\section*{Finite rows and the jammed dose of a two-site dopant monolayer}

\subsection*{The model}

A bidentate antimony precursor on silicon is modelled as a molecule that carries $n$ dopant atoms and binds to two adjacent sites of one row. The surface has $N_s$ equivalent sites per area, all vacant at the start. Each vacant adjacent pair within a row is filled at random at the same constant rate $k$. A bound molecule neither moves nor leaves, and no molecule bridges two rows.

A row is jammed when no vacant adjacent pair remains. Let $\theta$ be the mean fraction of sites then occupied. Each molecule takes two sites, so the dose, defined as the mean number of dopant atoms bound per area, is
\begin{equation}
D=\tfrac12\, n N_s\,\theta . \label{eq:dose}
\end{equation}
The assumption to be examined is that the rows are infinitely long.

\subsection*{Where the infinite row enters}

Measure time $t$ by $\tau=kt$. Let $P_m(\tau)$ be the probability that a given run of $m$ consecutive sites is vacant, whatever the state of the other sites.

\begin{quote}
\textbf{Predict.} In which ways can an arriving molecule destroy this vacant run? Which of them involve a site outside the run?
\end{quote}

The molecule can take one of the $m-1$ pairs inside the run. It can also take an end site of the run together with its outer neighbour, which requires a vacant run of $m+1$ sites. On an infinite row every run has two outer neighbours and the probabilities do not depend on position, so
\begin{equation}
\frac{dP_m}{d\tau}=-(m-1)P_m-2P_{m+1},\qquad P_m(0)=1 . \label{eq:hier}
\end{equation}
The assumption enters here, in the single function $P_m$ for all positions and in the factor 2. A run that touches the end of a row lacks an outer neighbour on that side.

Substituting $P_m=e^{-(m-1)\tau}P_1$ reduces every member of Eq.~\eqref{eq:hier} to $dP_1/d\tau=-2e^{-\tau}P_1$, with the solution
\begin{equation}
P_1(\tau)=\exp\!\left[-2\left(1-e^{-\tau}\right)\right].
\end{equation}
As $\tau\to\infty$ the vacant fraction $P_1$ tends to $e^{-2}$. The jammed coverage and the dose of infinite rows are therefore
\begin{equation}
\theta_\infty=1-e^{-2}=0.8647,\qquad
D_\infty=\tfrac12\, nN_s\left(1-e^{-2}\right). \label{eq:inf}
\end{equation}

\subsection*{Giving the rows ends}

Now let surface steps cut the rows into segments of $L$ sites. Suppose that no molecule bridges a step and that pairs next to a step keep the rate $k$. Let $V_L$ be the mean number of vacant sites in a jammed segment, so that $V_0=0$ and $V_1=1$.

\begin{quote}
\textbf{Predict.} Find $V_2$, $V_3$ and $V_4$ by counting. Do they tell you whether ends raise or lower the coverage?
\end{quote}

Two sites fill completely, and three sites leave one vacancy: $V_2=0$ and $V_3=1$. On four sites the first molecule takes the middle pair with probability $1/3$ and strands two sites; otherwise the segment fills. Hence $V_4=2/3$. The three coverages $1$, $2/3$ and $5/6$ lie on both sides of $\theta_\infty$, so they do not settle the sign for long segments.

For general $L$, the first molecule lands on each of the $L-1$ pairs with equal probability. It leaves $j$ sites on its left and $L-2-j$ on its right, with $j=0,\dots,L-2$. The two pieces share no pair and the rates are constant, so they fill independently as fresh segments. Averaging $V_j+V_{L-2-j}$ over $j$ gives
\begin{equation}
(L-1)V_L=2\sum_{j=0}^{L-2}V_j ,\qquad L\ge2 . \label{eq:rec}
\end{equation}

\begin{quote}
\textbf{Predict.} Define $G(x)=\sum_{L\ge0}V_Lx^L$. What does each side of Eq.~\eqref{eq:rec} become when it is multiplied by $x^L$ and summed over $L$?
\end{quote}

The series converges for $|x|<1$ because $0\le V_L\le L$. The left side becomes $xG'-G$. On the right, forming partial sums divides $G$ by $1-x$, and the shift by two sites multiplies it by $x^2$:
\begin{equation}
xG'-G=\frac{2x^2}{1-x}\,G ,\qquad\text{so}\qquad
\frac{G'}{G}=\frac1x-2+\frac{2}{1-x}.
\end{equation}
Integrating, and fixing the constant by $V_1=1$, we obtain
\begin{equation}
G(x)=\frac{x\,e^{-2x}}{(1-x)^2}. \label{eq:gen}
\end{equation}
The coefficient of $x^l$ in $x/(1-x)^2$ is $l$. Multiplying this series by that of $e^{-2x}$ gives
\begin{equation}
V_L=\sum_{j=0}^{L}(L-j)\frac{(-2)^j}{j!}. \label{eq:sum}
\end{equation}

\subsection*{The first correction}

\begin{quote}
\textbf{Predict.} Extend the sum in Eq.~\eqref{eq:sum} to infinity. What appears besides the term $Le^{-2}$ expected from the infinite row? Will the coverage contain a term in $1/L^2$?
\end{quote}

The two infinite sums are $\sum_j(-2)^j/j!=e^{-2}$ and $\sum_j j(-2)^j/j!=-2e^{-2}$. Subtracting the added terms, with $j=L+i$, leaves
\begin{equation}
V_L=(L+2)e^{-2}+R_L,\qquad
R_L=\sum_{i=1}^{\infty}\frac{i\,(-2)^{L+i}}{(L+i)!}. \label{eq:split}
\end{equation}
The terms of $R_L$ alternate in sign and tend to zero. The ratio of successive magnitudes is $2(i+1)/[i(L+i+1)]$, which is at most $4/(L+2)$. For $L\ge2$ the magnitudes therefore do not increase, and the alternating-series bound gives
\begin{equation}
|R_L|\le\frac{2^{L+1}}{(L+1)!}. \label{eq:bound}
\end{equation}
A long segment thus holds $2e^{-2}$ more vacancies than $L$ sites of an infinite row, or $e^{-2}$ per end. Its coverage is
\begin{equation}
\theta_L=1-\frac{V_L}{L}=\theta_\infty-\frac{2e^{-2}}{L}-\frac{R_L}{L}.
\end{equation}
Define the fractional loss of dose as $\delta=1-D/D_\infty$. Equations~\eqref{eq:dose} and \eqref{eq:inf} then give
\begin{equation}
\delta=\delta_1+\frac{R_L}{\theta_\infty L},\qquad
\delta_1=\frac{2}{(e^2-1)L}=\frac{0.313}{L}. \label{eq:loss}
\end{equation}
The first correction lowers the dose. By Eq.~\eqref{eq:bound} the remainder falls faster than any power of $1/L$, so segments of equal length have no term in $1/L^2$.

\subsection*{Terraces of unequal width}

\begin{quote}
\textbf{Predict.} If the lengths vary, should $1/L$ in $\delta_1$ be replaced by the mean of $1/L$ or by the reciprocal of the mean of $L$?
\end{quote}

Let $\langle\cdot\rangle$ denote an average in which each segment counts once. The vacant fraction is the total number of vacancies divided by the total number of sites, so
\begin{equation}
\theta=1-\frac{\langle V_L\rangle}{\langle L\rangle}
=\theta_\infty-\frac{2e^{-2}}{\langle L\rangle}-\frac{\langle R_L\rangle}{\langle L\rangle}.
\end{equation}
The first correction contains the reciprocal of the mean length.

To evaluate the remainder for a broad distribution, let each link between neighbouring sites be cut independently with probability $q$. A segment then has length $L\ge1$ with probability $q(1-q)^{L-1}$, and $\langle L\rangle=1/q$. Equation~\eqref{eq:gen} gives $\langle V_L\rangle=qG(1-q)/(1-q)=e^{-2(1-q)}/q$, whence
\begin{equation}
\theta=1-e^{-2(1-q)},\qquad
\delta=\frac{e^{2q}-1}{e^2-1}=\frac{2q}{e^2-1}\left[1+q+O(q^2)\right]. \label{eq:random}
\end{equation}
The leading term is $\delta_1$ at the mean length. The term in $q^2$ comes from $\langle R_L\rangle$: each short length has a probability of order $q$, and division by $\langle L\rangle$ supplies the second factor.

\subsection*{The size on a stepped surface}

Take a model of the stepped silicon surface in which the rows run at right angles to the steps. Assume $n=1$ antimony atom per molecule, a site spacing $a=0.4$~nm along the rows, a row spacing $b=0.8$~nm, and $L=50$ sites between steps. The numbers that follow belong to this model. The terrace width is $W=La=20$~nm, and $N_s=1/(ab)$ is 3.125 × 10¹⁴~cm$^{-2}$. Equation~\eqref{eq:inf} gives a dose $D_\infty$ of 1.351 × 10¹⁴~cm$^{-2}$.

\begin{quote}
\textbf{Predict.} Do the steps cost more or less than one per cent of this dose? Does the absolute loss depend on $a$ at fixed $W$?
\end{quote}

They cost less: $\delta_1$ is 0.626\,\%, and the dose becomes 1.343 × 10¹⁴~cm$^{-2}$. By Eq.~\eqref{eq:bound}, the remainder in Eq.~\eqref{eq:loss} changes $\delta$ by no more than about 3.4 × 10⁻⁵³. The absolute loss at first order is
\begin{equation}
D_\infty\delta_1=\frac{nN_se^{-2}}{L}=\frac{n\,e^{-2}}{bW},
\end{equation}
or 8.46 × 10¹¹~cm$^{-2}$. It is set by the number of segments per area, $1/(bW)$, and does not depend on $a$ at fixed $W$.

The table gives the loss for several assumed lengths. The column for equal segments uses the finite sum \eqref{eq:sum}, and that for random cuts uses Eq.~\eqref{eq:random} at the same mean length.

\begin{center}
\begin{tabular}{ccccc}
\hline
Mean length & Mean width (nm) & First order (\%) & Equal segments (\%) & Random cuts (\%) \\
\hline
5 & 2 & 6.26 & 7.48 & 7.70 \\
10 & 4 & 3.13 & 3.13 & 3.47 \\
50 & 20 & 0.626 & 0.626 & 0.639 \\
100 & 40 & 0.313 & 0.313 & 0.316 \\
\hline
\end{tabular}
\end{center}

The first-order loss is below one per cent for $L\ge 32$, that is, for terraces at least 12.8~nm wide. For irreversible attachment at equal rates, carried to jamming on rows that end at the steps, the infinite-row dose is thus within one per cent of the model's dose at a mean width of 20~nm, both for equal terraces and for random cuts.

The fractional loss $\delta$, which does not depend on $n$, $a$ or $b$ at a given mean length in sites, is plotted against that length on logarithmic axes. The points for equal segments, from Eq.~\eqref{eq:sum}, alternate about the first-order line $\delta_1$ for the shortest lengths and are indistinguishable from it by $L=10$. The curve for random cuts, Eq.~\eqref{eq:random}, lies above the line and approaches it more slowly, because it keeps a term in $1/\langle L\rangle^2$.

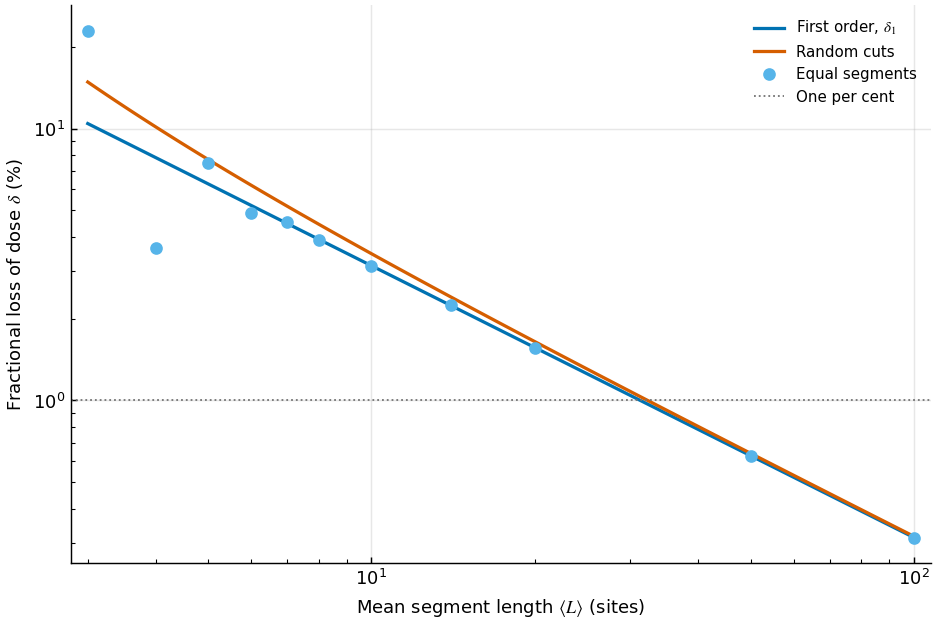

